\section{False diffusion in an upwind hydrodynamic scheme}

\subsection{Model and scheme}

Let $n$ be the carrier density and $j$ the particle flux along $x$. The carriers are isothermal and nondegenerate, no field acts, and the equations are linearised about zero drift:
\begin{equation}
\partial_t n+\partial_x j=0,\qquad
\partial_t j+c^2\partial_x n=-\frac{j}{\tau_p},\qquad
c^2=\frac{k_BT}{m}.
\label{eq:model}
\end{equation}
A mode $e^{ikx+\lambda t}$ obeys $\lambda^2+\lambda/\tau_p+c^2k^2=0$. Its slow root is $\lambda=-c^2\tau_pk^2+O(k^4)$, so the long-wave diffusivity of the model is $D_0=c^2\tau_p$.

The mesh has uniform spacing $h$, the time step is $\Delta t$, and $\nu=c\,\Delta t/h$ with $0<\nu\le1$. Without friction, the characteristic variables $cn\pm j$ travel at velocities $\pm c$. First-order upwind differences of these variables, recombined into $n$ and $j$, give the explicit transport step
\begin{equation}
\begin{aligned}
n_i^{*}&=n_i-\frac{\Delta t}{2h}(j_{i+1}-j_{i-1})
+\frac{\nu}{2}(n_{i+1}-2n_i+n_{i-1}),\\
j_i^{*}&=j_i-\frac{c^2\Delta t}{2h}(n_{i+1}-n_{i-1})
+\frac{\nu}{2}(j_{i+1}-2j_i+j_{i-1}).
\end{aligned}
\label{eq:transport}
\end{equation}
Pointwise implicit friction completes the step:
\begin{equation}
n_i^{\rm new}=n_i^{*},\qquad
j_i^{\rm new}=f\,j_i^{*},\qquad
f=\frac{1}{1+\Delta t/\tau_p}.
\label{eq:friction}
\end{equation}

\subsection{A wrong attempt}

\textbf{The following argument is wrong, and so is its result.}
For a slow long wave, set $j_i^{\rm new}=j_i$ to leading order. The flux update then gives
\begin{equation}
j=-c^2\tau_p\,\partial_xn
\label{eq:flux}
\end{equation}
for every $\Delta t$. Since friction is implicit, it is taken to remove the upwind error along with the stiffness, and the density balance is written as
\begin{equation}
\partial_tn=-\partial_xj .
\label{eq:fault}
\end{equation}
Inserting the flux yields
\begin{equation}
D_{\rm wrong}=c^2\tau_p ,
\label{eq:wrong}
\end{equation}
with no restriction on $h$.

\subsection{The symptom}

Let $\tau_p\to0$ at fixed $h$ and $\Delta t$. Equation~(\ref{eq:wrong}) then predicts no diffusion. In the scheme, $f\to0$ and the flux vanishes after every step. Yet a unit density placed in one cell becomes, after the next step,
\begin{equation}
\left(\frac{\nu}{2},\;1-\nu,\;\frac{\nu}{2}\right)
\end{equation}
in that cell and its two neighbours. Each step adds $\nu h^2$ to the variance. Equating this to $2D\Delta t$ gives $D=ch/2$, which contradicts the predicted zero.

\subsection{The faulty line}

The fault is Eq.~(\ref{eq:fault}). The flux relation (\ref{eq:flux}) holds to leading order in $k$, but the density update in Eq.~(\ref{eq:transport}) also contains the second difference of $n$. The friction step multiplies $j^*$ by $f$ and leaves $n^*$ unchanged, so it cannot remove that term.

\subsection{Mended derivation}

For a mesh mode $e^{ikx_i}$ define
\begin{equation}
a=1-\nu(1-\cos kh),\qquad b=\frac{\Delta t}{h}\sin kh .
\end{equation}
One full step multiplies the amplitudes $(n,j)$ by
\begin{equation}
G=\begin{pmatrix}a&-ib\\-ifc^2b&fa\end{pmatrix}.
\end{equation}
Its eigenvalues $g$ satisfy
\begin{equation}
(a-g)(fa-g)+fc^2b^2=0 .
\label{eq:det}
\end{equation}
The density mode has $g\to1$ as $k\to0$. Put $g=1-\delta$ with $\delta=O(k^2)$, and use $a=1-\nu h^2k^2/2+O(k^4)$ and $b=k\Delta t+O(k^3)$. To order $k^2$,
\begin{equation}
\left(\delta-\frac{\nu h^2k^2}{2}\right)(f-1)
+fc^2k^2\Delta t^2=0 .
\end{equation}
Since $f/(1-f)=\tau_p/\Delta t$,
\begin{equation}
\delta=k^2\Delta t\left(c^2\tau_p+\frac{ch}{2}\right).
\end{equation}
The decay rate is $-\ln g/\Delta t=\delta/\Delta t+O(k^4)$, and therefore
\begin{equation}
D_h=c^2\tau_p+\frac{ch}{2},\qquad
\frac{D_h-D_0}{D_0}=\frac{h}{2c\tau_p}.
\label{eq:result}
\end{equation}
The time step has cancelled, so reducing $\Delta t$ at fixed $h$ leaves the false diffusion in place. Accurate long-wave diffusion requires $h\ll2c\tau_p$; a relative error of at most $\varepsilon$ requires $h\le2\varepsilon c\tau_p$.

\subsection{Size of the error at low temperature}

Consider a model of electrons in silicon at 77 K, with an assumed scalar mass of 0.3 electron masses and an assumed momentum relaxation time of 1 ps. The numbers below belong to this model. They give $c=$ 62.4 nm/ps and $2c\tau_p=$ 125 nm.

On a mesh with $h=$ 20 nm, the model diffusivity is 38.9 cm$^2$/s, while the scheme has 45.1 cm$^2$/s. The false part, 6.24 cm$^2$/s, is 16.0 per cent of the physical diffusivity. The wrong attempt reports this error as zero.

As a check at finite wavelength, take $\nu=$ 0.5 and a density wave of length 20000 nm. The root of Eq.~(\ref{eq:det}) nearest unity gives a diffusivity of 45.2 cm$^2$/s, in agreement with $D_h$ to within one part in 500.

Holding the long-wave error to 1 per cent requires $h\le$ 1.25 nm. At fixed $c$ and $h$, a longer relaxation time lowers the relative error as $1/\tau_p$, while the false diffusivity $ch/2$ stays the same.

The diffusivity of the scheme levels off at $ch/2$ for short relaxation times, while that of the model keeps falling in proportion to $\tau_p$. Both are plotted against $\tau_p$ at 77 K for a mass of 0.3 electron masses and a mesh with $h=$ 20 nm. At $\tau_p=h/(2c)=$ 0.160 ps the false and physical parts are equal, and towards longer $\tau_p$ the two curves merge.

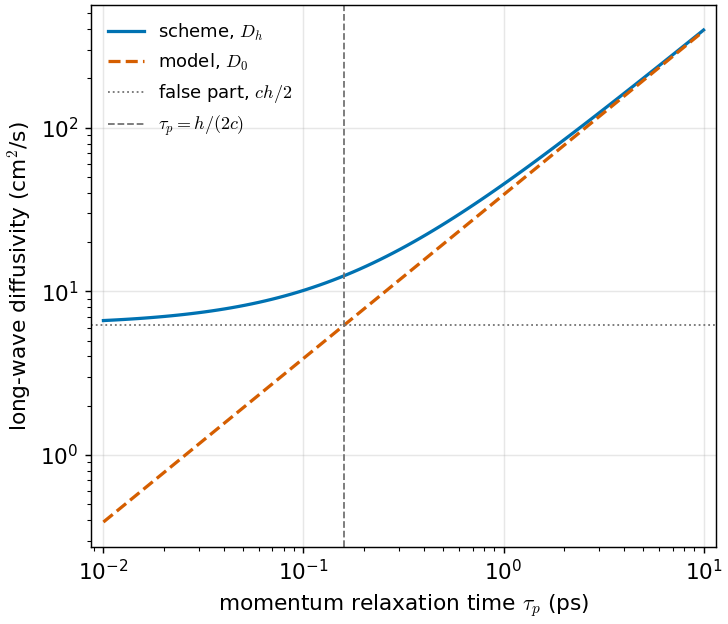

